\section*{Bias and standard error of growth per cycle}

\subsection*{Model and dimensionless groups}

Let the thickness reported by an ellipsometer after $N$ atomic layer deposition cycles be
\begin{equation}
y=h_0+GN+e,
\end{equation}
where $G$ is the growth per cycle. All films share $G$ and the offset $h_0$. The errors $e$ are independent, with zero mean and standard deviation $\sigma$.

For Al$_2$O$_3$ on silicon, assume that growth is linear after a nucleation delay $N_d$, that every film has $N>N_d$, and that unmodelled native oxide is read one-for-one as Al$_2$O$_3$. With actual oxide thickness $t$ and modelled thickness $t_{\rm mod}$,
\begin{equation}
h_0=t-t_{\rm mod}-GN_d .
\end{equation}
Cycle counts are pure numbers, so the three lengths $G$, $h_0$ and $\sigma$ form two independent groups: $n_0=h_0/G$ and $b=h_0/\sigma$.

\subsection*{One film}

The ratio $y/N=G+h_0/N+e/N$ has bias $h_0/N$ and standard error $\sigma/N$. Its relative bias $n_0/N$ exceeds unity in magnitude for $N<|n_0|$ and falls below a tolerance $\epsilon$ for $N>|n_0|/\epsilon$. Adding squared bias and variance gives the root-mean-square error, which we expand binomially:
\begin{equation}
E=\frac{\sigma}{N}\sqrt{1+b^2}=
\begin{cases}
\dfrac{\sigma}{N}\left(1+\dfrac{b^2}{2}+\dots\right), & |b|\ll1,\\[2ex]
\dfrac{|h_0|}{N}\left(1+\dfrac{1}{2b^2}+\dots\right), & |b|\gg1.
\end{cases}
\end{equation}
Noise and offset cross over at $|b|=1$, independently of $N$.

\subsection*{A thickness series}

Take $m\ge2$ films at $N_j=N_1+(j-1)d$, with $j=1,\dots,m$. The centred counts $x_j=d\,[j-(m+1)/2]$ satisfy
\begin{equation}
\sum_j x_j=0,\qquad \sum_j x_jN_j=\sum_j x_j^2=S=\frac{d^2m(m^2-1)}{12}.
\end{equation}
The least-squares slope with a free intercept is therefore
\begin{equation}
\hat G=\frac1S\sum_j x_jy_j=G+\frac1S\sum_j x_je_j .
\end{equation}
The offset cancels, so $\hat G$ is unbiased. Independent variances add to $\sigma^2/S$, giving the standard error
\begin{equation}
s=\frac{\sigma}{d}\sqrt{\frac{12}{m(m^2-1)}} .
\end{equation}
At fixed spacing, $s$ falls from $\sqrt2\,\sigma/d$ at $m=2$ to
\begin{equation}
s=\frac{\sqrt{12}\,\sigma}{d\,m^{3/2}}\left(1+\frac{1}{2m^2}+\dots\right),\qquad m\gg1.
\end{equation}
At fixed span $L=(m-1)d$,
\begin{equation}
s=\frac{\sigma\sqrt f}{L},\qquad f=\frac{12(m-1)}{m(m+1)} .
\end{equation}
Two and three films both give $f=2$, because a central film has $x_j=0$. For $m\gg1$,
\begin{equation}
s=\frac{\sigma}{L}\sqrt{\frac{12}{m}}\left(1-\frac1m+\dots\right),
\end{equation}
so halving $s$ takes twice the span or asymptotically four times as many films.

\subsection*{Crossover between the methods}

Compare the fit with the ratio for the thickest film, $N_m=N_1+L$. With $r=N_1/L$, the condition $s<E$ becomes
\begin{equation}
b^2>B=f(1+r)^2-1 .
\end{equation}
Wide and narrow series, which cross over at $L=N_1$, give
\begin{equation}
B=\begin{cases}
f-1+2fr+\dots, & r\ll1,\\
fr^2\,(1+2/r+\dots), & r\gg1.
\end{cases}
\end{equation}
Since $B>fr^2-1$, a series with $fr^2\gg1$ needs a large offset, $|b|\gg1$, to outperform the ratio. For $N_1=d$, the threshold is $B=12m/(m^2-1)-1$. It is negative for $m>6+\sqrt{37}$, so with 13 or more films the fit wins even at zero offset.

\subsection*{Numbers for the model}

Set $t_{\rm mod}=1.5$~nm, and assume $t=2.0$~nm, $G=0.1$~nm, $N_d=2$ and $\sigma=0.05$~nm. Then $h_0=0.30$~nm, $n_0=3.0$ and $b=6.0$.

The ratio overestimates $G$ on average by 6.0\% at 50 cycles and by 1.2\% at 250 cycles. A bias below 1\% requires more than 300 cycles.

A series with $m=5$, $N_1=50$ and $d=50$ gives $s/G=0.316\%$, against $E/G=1.22\%$ for its thickest film. The fit wins for $|h_0|>\sigma\sqrt B=0.061$~nm.

Omitting the oxide from the ellipsometer model raises $h_0$ to 1.8~nm and the thickest film's bias to 7.2\%, while $\hat G$ is unchanged.

The plot below compares the relative errors of the ratio at 250 cycles and of the fit to all 5 films as the offset varies, with $G=0.1$ nm and $\sigma=0.05$ nm held fixed. The ratio's error rises from a noise floor of 0.20\% and approaches its bias for $|h_0|\gg\sigma$, whereas the fit's stays at 0.316\%. The two cross at $|h_0|=0.061$ nm, well below the offsets found with the oxide modelled or omitted.

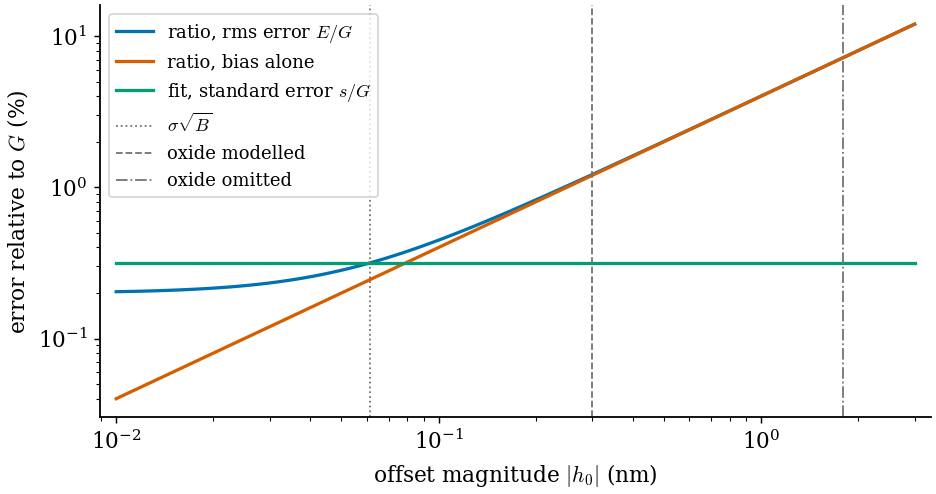

